# How much suppressor bias does a narrow Faraday cup need for a 1 mA Sb⁺ beam?

## Question

I measure the dose of a 1 mA, 20 keV Sb⁺ beam (ion mass 121 amu) with a narrow Faraday cup. The suppressor is a short tube at potential $-V$ between a grounded entrance tube and the grounded cup, all three with the same bore.

For a model I assume a bore radius $b$ = 10 mm, a suppressor length $L$ = 10 mm and a uniform, unneutralised beam of radius $a$ = 5 mm. I also assume that secondary electrons leave the bottom of the cup with kinetic energies up to $E$ = 50 eV.

My supply is set to $V$ = 200 V. Is that enough to keep the electrons in the cup, and how does the answer depend on the length of the electrode?

## Answer

It is not enough: in your model the bias must exceed 295 V. I will first give a **wrong** argument that approves your setting, then locate its faulty line and mend it.

Both versions use SI units and the following premises.

- The elementary charge $e$ and the bias magnitude $V$ are positive. The coordinate $z$ runs along the axis from the middle of the suppressor, and $r$ is the distance from the axis.
- The tubes are perfect conductors separated by gaps of zero width. The grounded tubes are long: we take the limit in which the cup bottom, a grounded plate, does not alter the field at the suppressor, and the suppressor's field does not reach the plate.
- The beam is rigid, with constant radius $a$, current $I$ and ion speed $v$. The electrons contribute no space charge.
- The fields are static, there is no magnetic field, and the motion is nonrelativistic and free of collisions.

The meter holds the cup at ground. An electron that leaves the cup changes its charge by $+e$, just as an arriving ion does. If $\eta$ electrons escape per ion, the meter reads $I(1+\eta)$, and an implant stopped on the integrated reading receives the fraction $1/(1+\eta)$ of the intended dose. The aim is $\eta=0$.

### The wrong attempt

**This attempt contains one false line, and its result is wrong.**

An ion of mass $M$ and kinetic energy $K$ has speed $v$, and the beam carries a charge $\lambda$ per unit length:

$$v=\sqrt{\frac{2K}{M}},\qquad \lambda=\frac{I}{v}. \tag{1}$$

Here $v$ = 179 km/s and $\lambda$ = 5.60 nC/m.

By Gauss's law the beam's radial field is $\lambda r/(2\pi\varepsilon_0a^2)$ inside the beam and $\lambda/(2\pi\varepsilon_0r)$ outside it. Integrating inward from a grounded wall at $r=b$ gives the beam potential

$$U(r)=\frac{\lambda}{4\pi\varepsilon_0}\times\begin{cases}1-\dfrac{r^2}{a^2}+2\ln\dfrac ba, & r\le a,\\ 2\ln\dfrac br, & a\le r\le b.\end{cases} \tag{2}$$

The prefactor is 50.3 V, and the value on the axis, $U_0=U(0)$, is 120 V. This potential is positive, so it attracts electrons and works against the suppressor.

Let the suppressor alone produce the potential $-V_{\rm ax}$ at the centre, $r=z=0$. We call $V_{\rm ax}$ the axial barrier. With the beam present, the potential there is $U_0-V_{\rm ax}$. An electron that starts from a grounded surface with kinetic energy $E$ would have kinetic energy $E+e(U_0-V_{\rm ax})$ at the centre. It cannot get there if this is negative, that is, if

$$V_{\rm ax}>\frac Ee+U_0. \tag{3}$$

The centre lies inside an electrode held at $-V$, so, the attempt says,

$$V_{\rm ax}=V\qquad\textbf{(wrong)}. \tag{4}$$

Putting (4) into (3) gives

$$V>\frac Ee+\frac{I}{4\pi\varepsilon_0v}\left(1+2\ln\frac ba\right)\qquad\textbf{(wrong)}. \tag{5}$$

The right side is 170 V. Your 200 V would then leave a net barrier $V-U_0$ of 79.9 V against electrons of 50 eV, and the cup would appear to be safe.

### The symptom

**The length of the electrode does not appear in (5).** Shrink $L$ towards zero at fixed $V$. The wall becomes grounded everywhere except on a ring of vanishing width, and the electrode's potential on the axis goes to zero, as the solution below confirms. Yet (5) credits this vanishing ring with the same stopping ability as a long tube.

The maximum principle shows that the trouble is present at every finite length. The electrode's contribution to the potential obeys Laplace's equation, with boundary values $-V$ and $0$. A nonconstant solution cannot reach its extreme boundary value at an interior point. Hence $V_{\rm ax}<V$, in contradiction with (4).

The attempt also makes a prediction that a bias sweep can test. It puts $\eta=0$ for every bias above 170 V, so the reading at fixed beam current should be constant from there on. A reading that keeps falling as the bias is raised past that value contradicts (5).

### The faulty line

The false step is (4). Lines (1) and (2) follow from the beam model, and line (3) is energy conservation, with the potential taken at the place where the electron has to pass.

Line (4) replaces that potential by the potential of the metal, a distance $b$ away. A closed, empty conductor has the same potential throughout its interior, but the suppressor is open at both ends. Its centre is a distance $L/2$ from the planes where the grounded tubes begin, and these tubes share in setting the potential there. We therefore have to solve for $V_{\rm ax}$.

### The mended derivation

**Separate the two sources.** Poisson's equation is linear, so the potential around the suppressor is

$$\phi(r,z)=U(r)-V\,F(r,z). \tag{6}$$

The term $U$ carries the beam charge and vanishes on the whole wall, so (2) remains valid. The function $F$ obeys Laplace's equation and equals 1 on the wall for $|z|<L/2$ and 0 on the rest of the wall.

**Solve for the electrode's field.** The wall values have the Fourier representation

$$F(b,z)=\frac2\pi\int_0^\infty\frac{\sin(kL/2)}{k}\cos kz\,dk .$$

The solution of Laplace's equation that is regular on the axis and varies as $\cos kz$ is $I_0(kr)\cos kz$, where $I_0$ is the modified Bessel function, not to be confused with the current. Matching each Fourier component at $r=b$ gives

$$F(r,z)=\frac2\pi\int_0^\infty\frac{\sin(kL/2)}{k}\,\frac{I_0(kr)}{I_0(kb)}\cos kz\,dk. \tag{7}$$

At the centre, with $x=kb$ and $\ell=L/b$, this supplies the replacement for (4):

$$V_{\rm ax}=f(\ell)\,V,\qquad f(\ell)=\frac2\pi\int_0^\infty\frac{\sin(x\ell/2)}{x\,I_0(x)}\,dx. \tag{8}$$

For your electrode $\ell$ = 1.0 and $f$ = 0.5765.

**Check by a second route.** Let $G(r,z)$ be the solution for a single step in wall potential, from 0 at $z<0$ to 1 at $z>0$. Symmetry gives $G(r,-z)=1-G(r,z)$, so $G=1/2$ on the plane $z=0$. Let $j_n$ be the positive zeros of the Bessel function $J_0$. The Fourier–Bessel expansion of a constant for $r<b$ is

$$1=\sum_{n=1}^\infty\frac{2J_0(j_nr/b)}{j_nJ_1(j_n)}.$$

Each mode decays as $e^{-j_nz/b}$ away from the step, so for $z>0$

$$G(r,z)=1-\sum_{n=1}^\infty\frac{J_0(j_nr/b)}{j_nJ_1(j_n)}\,e^{-j_nz/b}.$$

The suppressor is the difference of two steps, $F(r,z)=G(r,z+L/2)-G(r,z-L/2)$. In its midplane this is $2G(r,L/2)-1$, or

$$F(r,0)=1-2\sum_{n=1}^\infty\frac{J_0(j_nr/b)}{j_nJ_1(j_n)}\,e^{-j_n\ell/2}. \tag{9}$$

On the axis, eight terms give 0.5765, in agreement with (8).

**Show that the centre is the point that decides.** In the half tube $z>0$, the derivative $\partial F/\partial z$ obeys Laplace's equation. It vanishes on $z=0$ by symmetry and also far down the tube. On the wall it is nowhere positive, because the wall value steps down. The maximum principle then gives $\partial F/\partial z\le0$ throughout the half tube.

Thus $F$ peaks at $z=0$ along every line of fixed $r<b$, and $\partial^2F/\partial z^2\le0$ in the midplane. There Laplace's equation requires

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial F}{\partial r}\right)=-\frac{\partial^2F}{\partial z^2}\ge0 .$$

Integrating outward from the axis gives $\partial F/\partial r\ge0$. Since $U(r)$ falls with $r$, the net barrier in the midplane,

$$B(r)=V\,F(r,0)-U(r), \tag{10}$$

is lowest on the axis, where $B(0)=fV-U_0$.

Every escaping electron must cross the midplane. If $B(0)>E/e$, energy conservation forbids the whole of that plane, whatever the starting point on the cup and the direction of emission.

Conversely, an electron emitted along the axis stays on it. Near the cup bottom it meets the beam's positive potential, which does not stop it. Near the suppressor its potential energy peaks at $z=0$, so it escapes if $B(0)<E/e$.

The mended condition is therefore

$$\boxed{\,V>\frac{1}{f(L/b)}\left[\frac Ee+\frac{I}{4\pi\varepsilon_0v}\left(1+2\ln\frac ba\right)\right]} \tag{11}$$

The bracket is the right side of (5). The attempt found the required axial barrier correctly and mistook it for the required supply voltage. Both the electron energy and the beam potential are divided by $f$.

**A short formula for the factor.** For a short electrode, expanding the sine in (8) gives

$$f\to\kappa\ell,\qquad \kappa=\frac1\pi\int_0^\infty\frac{dx}{I_0(x)},$$

with $\kappa$ = 0.663. The axial barrier thus vanishes in proportion to $L$, which removes the symptom. For a long electrode, (9) gives $f\to1$, so (4) is the limit $L/b\to\infty$. An interpolation with the same initial slope and the same limit is

$$V_{\rm ax}\approx V\tanh\left(\kappa\,\frac Lb\right). \tag{12}$$

The table compares it with (8) and lists the bias that (11) requires for your beam and bore.

| $L/b$ | $f$ from (8) | $\tanh(\kappa L/b)$ | Threshold bias (V) |
|---|---|---|---|
| 1/4 | 0.164 | 0.164 | 1036 |
| 1/2 | 0.319 | 0.320 | 533 |
| 1 | 0.576 | 0.580 | 295 |
| 2 | 0.859 | 0.868 | 198 |
| 4 | 0.987 | 0.990 | 172 |

At these five lengths, the largest relative difference between (12) and (8) is 1.0%. The wrong formula gives 170 V for every row.

The suppressor length $L$ is varied in the plot of the threshold bias, with $b$ = 10 mm, $a$ = 5 mm, $E$ = 50 eV and your 1 mA, 20 keV beam held fixed. The mended threshold (11), closely followed by the version that uses (12), rises steeply for short electrodes and approaches the wrong attempt's constant 170 V only for long ones. It is 295 V at your length of 10 mm and falls below your 200 V setting only beyond $L$ = 19.5 mm.

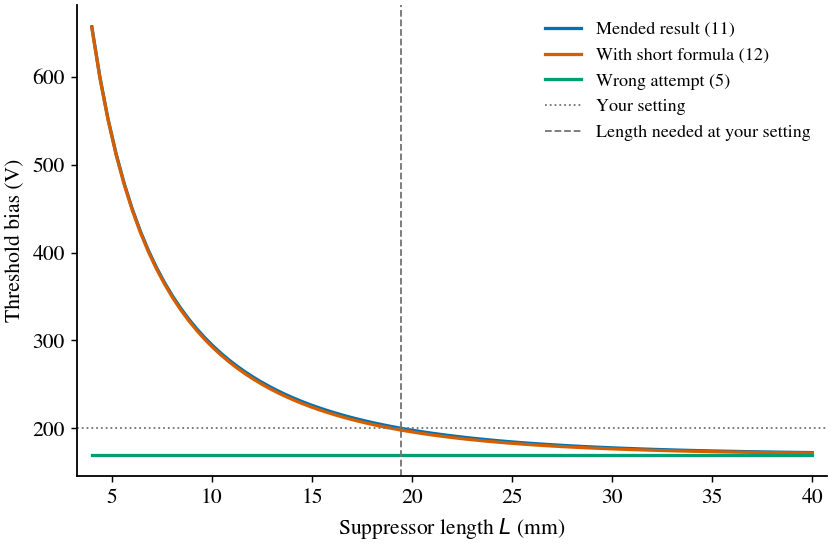

### The size of the error in your cup

All the following values belong to the assumed model. The last row comes from solving (5) and (11) for $I$ at fixed ion energy, using $U_0\propto I$.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Threshold bias for 50 eV electrons | 170 V | 295 V |
| Axial barrier $V_{\rm ax}$ at 200 V | 200 V | 115 V |
| Net barrier $B(0)$ at 200 V | 79.9 V | -4.8 V |
| Current up to which 200 V suppresses | 1.25 mA | 0.544 mA |

The wrong threshold is too low by 125 V, or 42.4% of the correct value. This fraction is $1-f$, so it is set by $L/b$ and is independent of the beam. The required bias is 1.73 times the wrong estimate. With the short formula (12) in place of (8), the threshold comes out as 293 V.

At your setting the net barrier on the axis is negative: the beam's 120 V outweighs the electrode's 115 V. An electron emitted along the axis therefore escapes however small its initial energy. A positive net barrier first appears at $V=U_0/f$, which is 208 V.

The opening also extends away from the axis. Solving $B(r)=E/e$ with (9) and (10) at 200 V shows that electrons of 50 eV are energetically allowed in a disc of radius 4.46 mm in the midplane. That disc has 80% of the beam's cross-sectional area.

You can close it by raising the bias above 295 V, or by lengthening the electrode. A longer electrode raises the wall values of $F$, so by the maximum principle $f$ increases with $L$. At 200 V, condition (11) requires $f$ to exceed 0.850, which for your bore means a suppressor longer than 19.5 mm.